# Identifying the altered exchange constant in a model ferrimagnet

Changing a single input of a two-sublattice mean-field ferrimagnet ($S_A = 3/2$, $S_B = 7/2$) lowers both its ordering temperature $T_c$ and the size of its B spin at $T = 0.25\,T_c$ (Fig. 1, square to diamond). The fall in $T_c$ alone does not identify the input, which could be the B-site fraction $x$ or any of the couplings $zJ_{AA}$, $zJ_{BB}$ and $zJ_{AB}$. The B spin decides. Followed leftwards from the square, the $x$ and $zJ_{AA}$ curves rise. The $zJ_{BB}$ curve falls too steeply: near 539 K, still 13 K above the diamond's $T_c$, it is already below the diamond's $|b|$, and reducing $zJ_{BB}$ further, even to negative values, only weakens the field on B and lowers $|b|$ more. Only the $zJ_{AB}$ curve descends to the diamond. The new coupling can be read from that curve by counting dots from its labelled end, including the one beneath the square, and interpolating between the two that enclose the diamond.

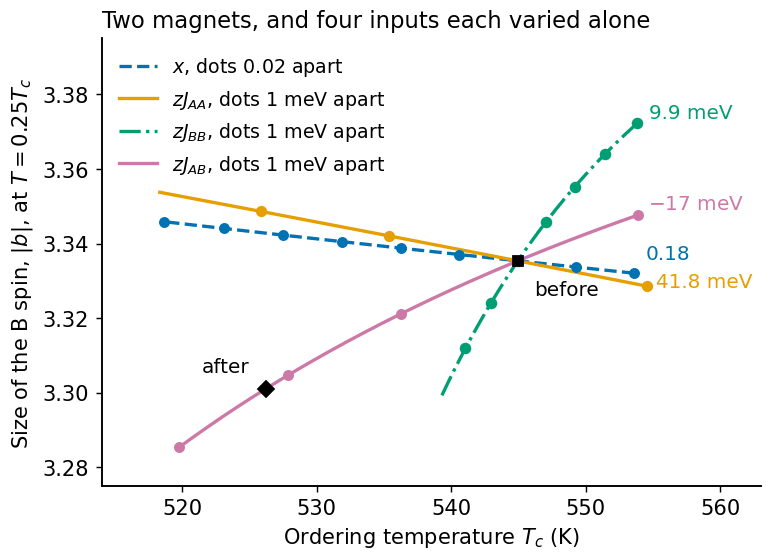

**Figure 1.** Thermal average of the B spin, $|b|$, at $T = 0.25\,T_c$ against ordering temperature, from mean-field theory. Square: initial magnet, with $x = 0.22$, $zJ_{AA} = 40.8$ meV, $zJ_{BB} = 5.9$ meV and $zJ_{AB} = -16$ meV. Diamond: the magnet after one input was changed. Along each curve one input varies and the other three keep their initial values. Here $x$ is the fraction of B sites, and $zJ_{ij}$ is the exchange constant multiplied by the coordination number, negative for antiparallel alignment. Coloured labels give the input's value at the right-hand end of its curve; dots mark steps of 0.02 in $x$ and 1 meV in the couplings.

The fractional weakening of $zJ_{AB}$ obtained in this way is about four times the fractional fall in $T_c$. The ordering temperature responds so weakly because the A sublattice would order without any help from B, at

$$T_A = \frac{S_A(S_A+1)(1-x)\,zJ_{AA}}{3k_B} = \frac{3.75 \times 0.78 \times 40.8\ \text{meV}}{3 \times 0.08617\ \text{meV K}^{-1}} \approx 462\ \text{K}.$$

Only the remaining 83 K of the initial $T_c$ is lost when the intersublattice coupling is switched off. The B spin, by contrast, is held mainly by the exchange field of the A sublattice, which is proportional to $|zJ_{AB}|$. Weakening this coupling therefore reduces the field on B faster than it reduces the comparison temperature $0.25\,T_c$, and $|b|$ falls. Weakening $zJ_{AA}$ does the reverse: the comparison temperature drops while the field on B hardly changes, so the B spin moves closer to saturation. This difference gives the two curves their opposite slopes, and makes a change in $|b|$ of only about 1% sufficient to tell the two couplings apart.

The calculation behind this needed 0.21 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
